# Current transient of anodic bonding in a model glass: a worked problem

## Problem

A plate of a hypothetical glass with a trace of mobile ions, of thickness $L$ = 1 mm lies on a silicon wafer at 200 °C. At $t=0$ a constant voltage $V$ = 500 V is switched on, with the silicon as anode and a metal electrode on the far face of the glass as cathode. The contact area is $S$ = 20 cm².

This model glass has the following assumed parameters at the stated temperature; they do not represent a commercial glass:

| Quantity | Assumed value |
|---|---|
| Resistivity $\rho$ of the undepleted glass | 2 × 10⁵ Ω m |
| Relative permittivity $\varepsilon_r$ | 8 |
| Density $N$ of mobile ions of charge $+e$ | 10¹⁷ cm⁻³ |

Find

1. the final thickness $x_d$ of the depletion layer and the time constant $\tau$ of the transient;
2. the current just after switch-on;
3. the time $t_f$ at which the conduction current in the undepleted glass has fallen to $f$ = 10 % of its initial value, and the layer thickness at that time;
4. the charge carried through the undepleted glass by then, and in the whole transient;
5. the relative difference between the conduction current and the current in the external circuit at $t_f$.

## Premises and conventions

The coordinate $z$ runs from the silicon interface ($z=0$) to the cathode ($z=L$). Field and current density are positive towards the cathode. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, and $e$ is the positive elementary charge.

- The mobile ions sit in an immobile negative background of charge density $-eN$.
- The anode is blocking: no ions enter the glass from the silicon. Ions leave freely at the cathode.
- The depletion layer $0<z<x(t)$ contains no mobile ions and has a sharp edge. The rest of the glass is neutral and ohmic, with constant $\rho$.
- The whole voltage drops across the glass, the contact has no gap, and the source has no series resistance.
- The layer starts from $x(0)=0$.

## Derivation

### Voltage balance

Let $E_b$ be the uniform field in the neutral glass. In the depletion layer, Gauss's law reads $\varepsilon\,dE/dz=-eN$. Since the field is continuous at $z=x$,

$$E(z)=E_b+\frac{eN}{\varepsilon}(x-z),\qquad 0<z<x .$$

Integrating over the layer and adding the drop $E_b(L-x)$ across the neutral glass gives

$$V=E_bL+\frac{eN x^2}{2\varepsilon}.$$

The terms $\pm E_bx$ cancel, so this balance needs no assumption that the layer is thin. Growth stops when $E_b=0$, at the thickness

$$x_d=\sqrt{\frac{2\varepsilon V}{eN}},$$

provided that $x_d<L$. In terms of $x_d$,

$$E_b=\frac{V}{L}\left(1-\frac{x^2}{x_d^2}\right).$$

### Motion of the edge

The conduction current density in the neutral glass is $J=E_b/\rho$, so the ions there drift at velocity $J/(eN)$. The hindmost ions mark the edge of the layer, and therefore

$$eN\frac{dx}{dt}=J=\frac{V}{\rho L}\left(1-\frac{x^2}{x_d^2}\right).$$

With $u=x/x_d$ this becomes

$$\frac{du}{dt}=\frac{1-u^2}{\tau},\qquad \tau=\frac{eN x_d\,\rho L}{V}=\frac{2\varepsilon\rho L}{x_d},$$

where the last form uses $eN=2\varepsilon V/x_d^2$. Separating variables with $u(0)=0$ gives $\operatorname{artanh}u=t/\tau$. Hence

$$x=x_d\tanh\frac{t}{\tau},\qquad J=\frac{V}{\rho L}\,\operatorname{sech}^2\frac{t}{\tau}.$$

### Current in the external circuit

The external circuit carries the sum of conduction and displacement current, $J_{\text{ext}}=J+\varepsilon\,dE_b/dt$. From $E_b=(V/L)\operatorname{sech}^2(t/\tau)$,

$$\varepsilon\frac{dE_b}{dt}=-\frac{2\varepsilon}{\tau}E_b\tanh\frac{t}{\tau}=-\frac{x_d}{L}\,J\tanh\frac{t}{\tau},$$

so that for $t>0$

$$J_{\text{ext}}=\frac{V}{\rho L}\,\operatorname{sech}^2\frac{t}{\tau}\left(1-\frac{x_d}{L}\tanh\frac{t}{\tau}\right).$$

Here the condition $x_d\ll L$ enters: it makes the external current density equal to $J$ up to a relative correction smaller than $x_d/L$. The ideal voltage step also delivers a charge $\varepsilon V/L$ per area at $t=0$, which charges the plate as a capacitor before the layer grows.

## Numerical solution

**1. Layer thickness and time constant.** The permittivity is $\varepsilon$ = 7.08 × 10⁻¹¹ F/m and the background charge density has magnitude $eN$ = 1.60 × 10⁴ C/m³. Hence

$x_d^2=2\varepsilon V/(eN)$ = 4.42 × 10⁻¹² m²,

and $x_d$ = 2.10 µm. The time constant is

$\tau=2\varepsilon\rho L/x_d$ = 0.0135 s,

or 13.5 ms.

**2. Initial current.** At $t=0^+$ the layer has zero thickness and $\tanh(t/\tau)=0$, so the conduction and external currents agree:

$J_0=V/(\rho L)$ = (500 V) / [(2 × 10⁵ Ω m) × (0.00100 m)] = 2.50 A/m².

Over the contact area of 0.00200 m² this is a current of 5 mA.

**3. Fall to the fraction $f$.** Setting $\operatorname{sech}^2(t_f/\tau)=f$ gives

$$t_f=\tau\,\operatorname{arcosh}\frac{1}{\sqrt f},\qquad x(t_f)=x_d\sqrt{1-f}.$$

Thus $t_f$ = 1.82 × 13.5 ms = 24.5 ms, and the layer is then 1.99 µm thick. Other points of the transient are:

| $t$ | Time (ms) | $x$ (µm) | $J$ (A/m²) |
|---|---|---|---|
| $\tau/2$ | 6.74 | 0.972 | 1.97 |
| $\tau$ | 13.5 | 1.60 | 1.05 |
| $2\tau$ | 27.0 | 2.03 | 0.177 |

**4. Charge.** Integrating $J=eN\,dx/dt$ gives $Q(t)=eN\,x(t)$ per area. Up to $t_f$,

$Q(t_f)$ = (1.60 × 10⁴ C/m³) × (1.99 × 10⁻⁶ m) = 0.0320 C/m².

The whole transient carries $eN x_d$ = 0.0337 C/m², or 6.74 × 10⁻⁵ C over the contact area. The fraction transferred by $t_f$ is $\sqrt{1-f}$ = 0.949.

**5. External current.** At $t_f$ the external current is smaller than the conduction current by the relative amount

$(x_d/L)\sqrt{1-f}$ = (2.10 × 10⁻⁶ m) / (0.00100 m) × 0.949 = 0.00199.

The ratio $x_d/L$ = 0.00210 bounds this correction at every time $t>0$.

## Consequences for the voltage

Inserting $x_d$ into $\tau$ gives

$$\tau=\rho L\sqrt{\frac{2\varepsilon eN}{V}}.$$

At fixed $\rho$, $L$, $\varepsilon$ and $N$, four times the voltage gives four times the initial current, twice the final layer thickness and half the time constant. The total charge $eN x_d$ therefore doubles.

How does a fourfold voltage change the course of the current transient? The plot shows the conduction current density $J(t)$ at $V$ = 500 V and at four times that voltage, with $L$ = 1 mm, $\rho$ = 2 × 10⁵ Ω m, $\varepsilon_r$ = 8 and $N$ = 10¹⁷ cm⁻³ held fixed. The current at the higher voltage starts four times as high but decays faster, and from 11.2 ms onwards it is the smaller of the two.

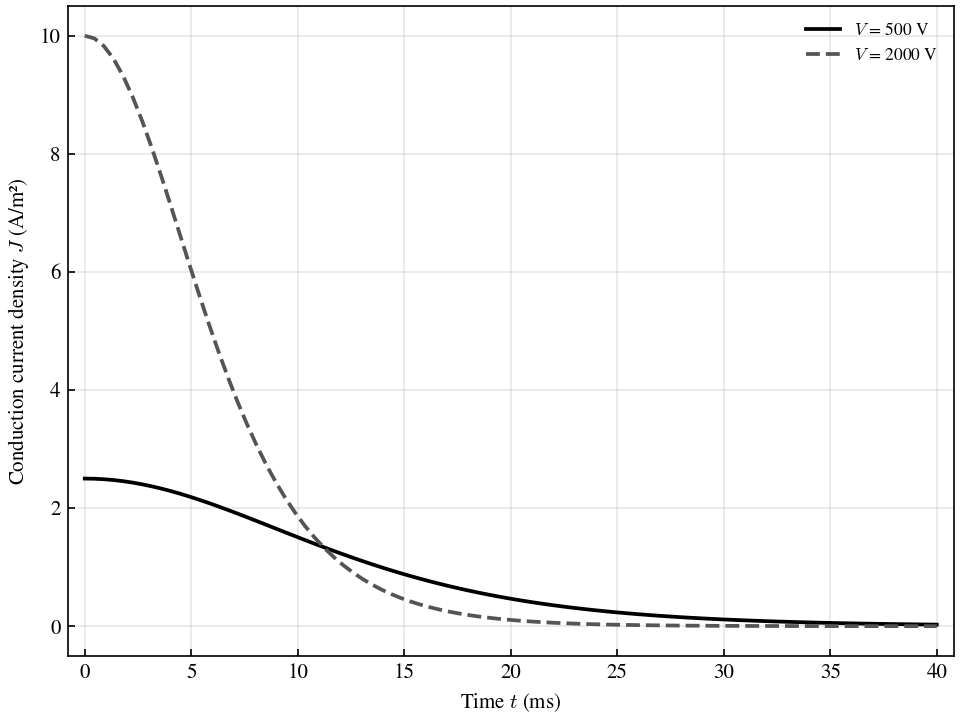

The final field at the silicon interface is $E(0)=eN x_d/\varepsilon$. For the model plate it is 4.76 × 10⁸ V/m, twice the mean field $V/x_d$ in the layer, because the field falls linearly to zero at the edge.